# Which curve belongs to which edge?

A shell that holds at most one electron has no interaction energy, since a lone electron has no partner to repel. Approximate energies can miss this zero. Here, a simple model of a density functional is tested with and without the DFT+U correction $E_U$, using an interaction strength of 5.28 eV, chosen as roughly typical of cerium's 4f shell. All electrons have the same spin.

Cover the legend in (a). The salmon dashed curve is the energy without $E_U$; the blue dots, yellow curve and dark grey curve include it. Panel (b) shows which energy is closer to exact when the electron is shared between two orbitals. **Which of the three belongs to the left edge of (b), which to the right edge, and which to neither?**

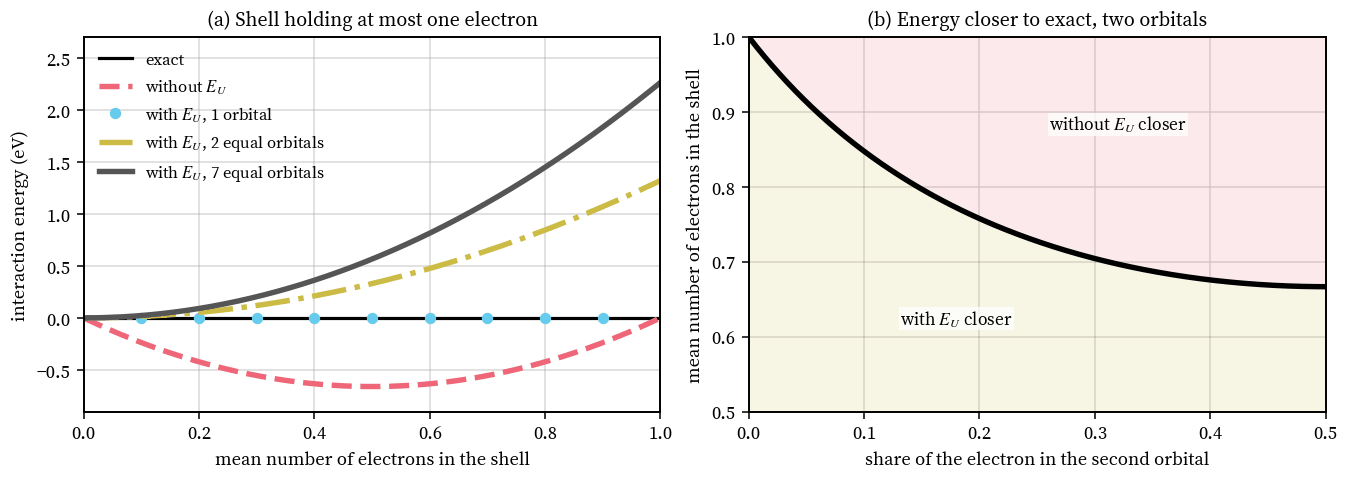

## Line of reasoning

The border in (b) marks a tie: one energy lies as far above zero as the other lies below. So look in (a) for equal distances from the black line.

- **Blue dots: left edge.** They lie on zero, so they beat the dashed curve at every partial filling. The tie comes only at 1, where the border starts.
- **Yellow: right edge.** Near 0.67 electrons it is about 0.6 eV too high, and the dashed curve about 0.6 eV too low. The border ends at that filling.
- **Dark grey: neither.** Its tie comes near 0.54, lower than any point of the border. Two orbitals cannot produce it; the legend says seven.

## When the repair does the damage

At exactly one electron, the dashed curve is right and yellow is too high. The correction adds $\frac{5.28}{2}\,\lambda(1-\lambda)$ eV for each orbital with filling $\lambda$. Two half-filled orbitals therefore cost

$$2\times 2.64\times\tfrac12\times\tfrac12=1.32\ \text{eV}.$$

$E_U$ sees only fractions. It cannot tell an orbital that is half-filled because the shell is sometimes empty from one that is half-filled because a whole electron is spread out.